A solute that prefers the surface of a growing crystal must climb out of each new monolayer before the next one buries it. Cold growth leaves too little time for the climb, while hot growth lets thermal disorder hold more solute below. Between the two, the decay length $L$, the number of monolayers over which the surface solute falls by a factor e, has a maximum. The two-level exchange model in panel (c) shows how that maximum responds to growth rate.

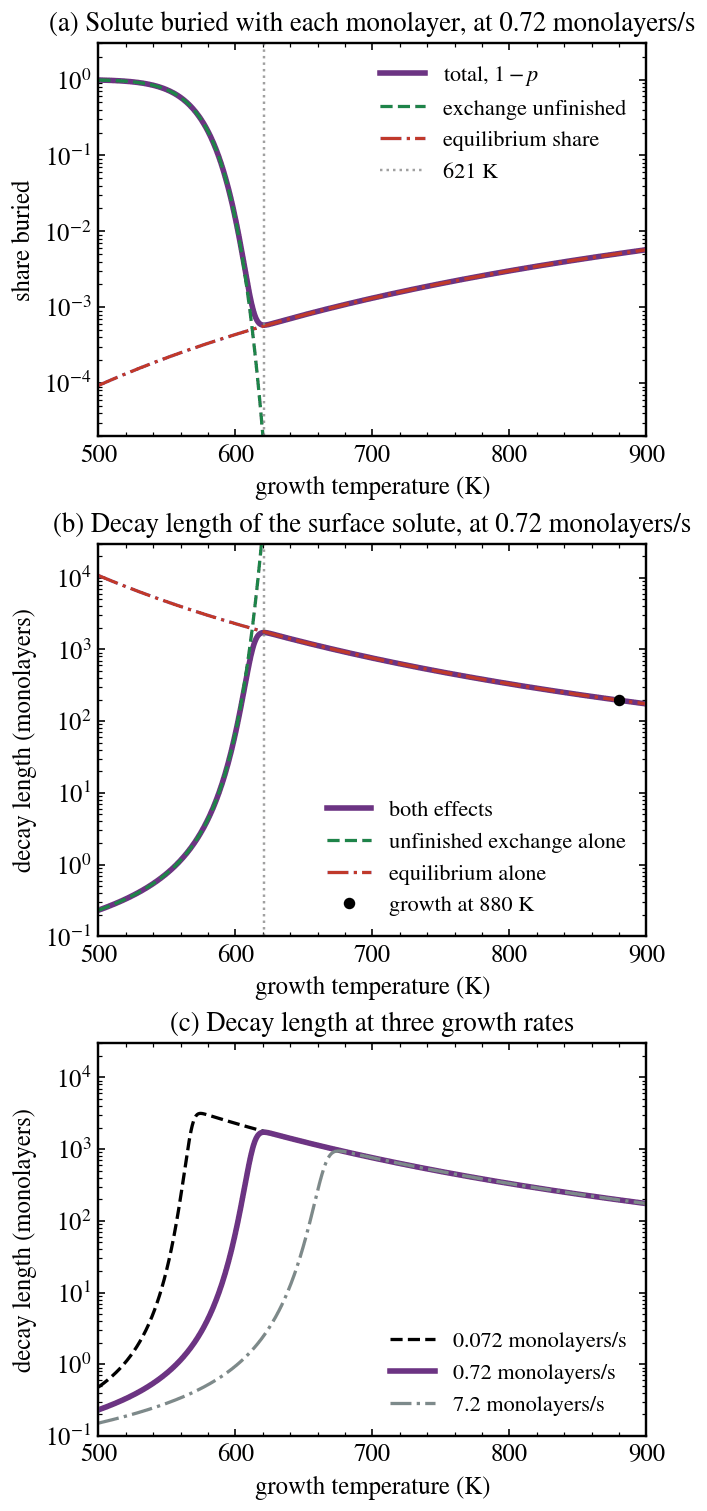

Read the heights of the outer two peaks: about $3.2\times10^3$ monolayers (black) and $0.95\times10^3$ (grey), each to roughly 10%.

At each peak the exchange has only just had time to finish. Unfinished exchange dies off exponentially with the ratio of the climbing rate, $\propto e^{-E_b/k_BT}$, to the growth rate $R$, so that ratio is nearly the same at every peak, about 11. The shared right-hand branch follows $L\propto e^{E_s/k_BT}$. Here $E_b$ is the barrier to climbing, $E_s$ the energy gained at the surface and $k_B$ Boltzmann's constant. Eliminating temperature $T$ gives $L_{\max}\propto R^{-E_s/E_b}$, so

$$\frac{E_s}{E_b}\approx\frac{\log_{10}(3.2/0.95)}{2}=0.26\pm0.03.$$

The barrier is thus about four times the surface preference, which is why slower growth pays so little. A single power law also demands equal vertical steps between the three peaks: check the purple one.

Cost: the calculation behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
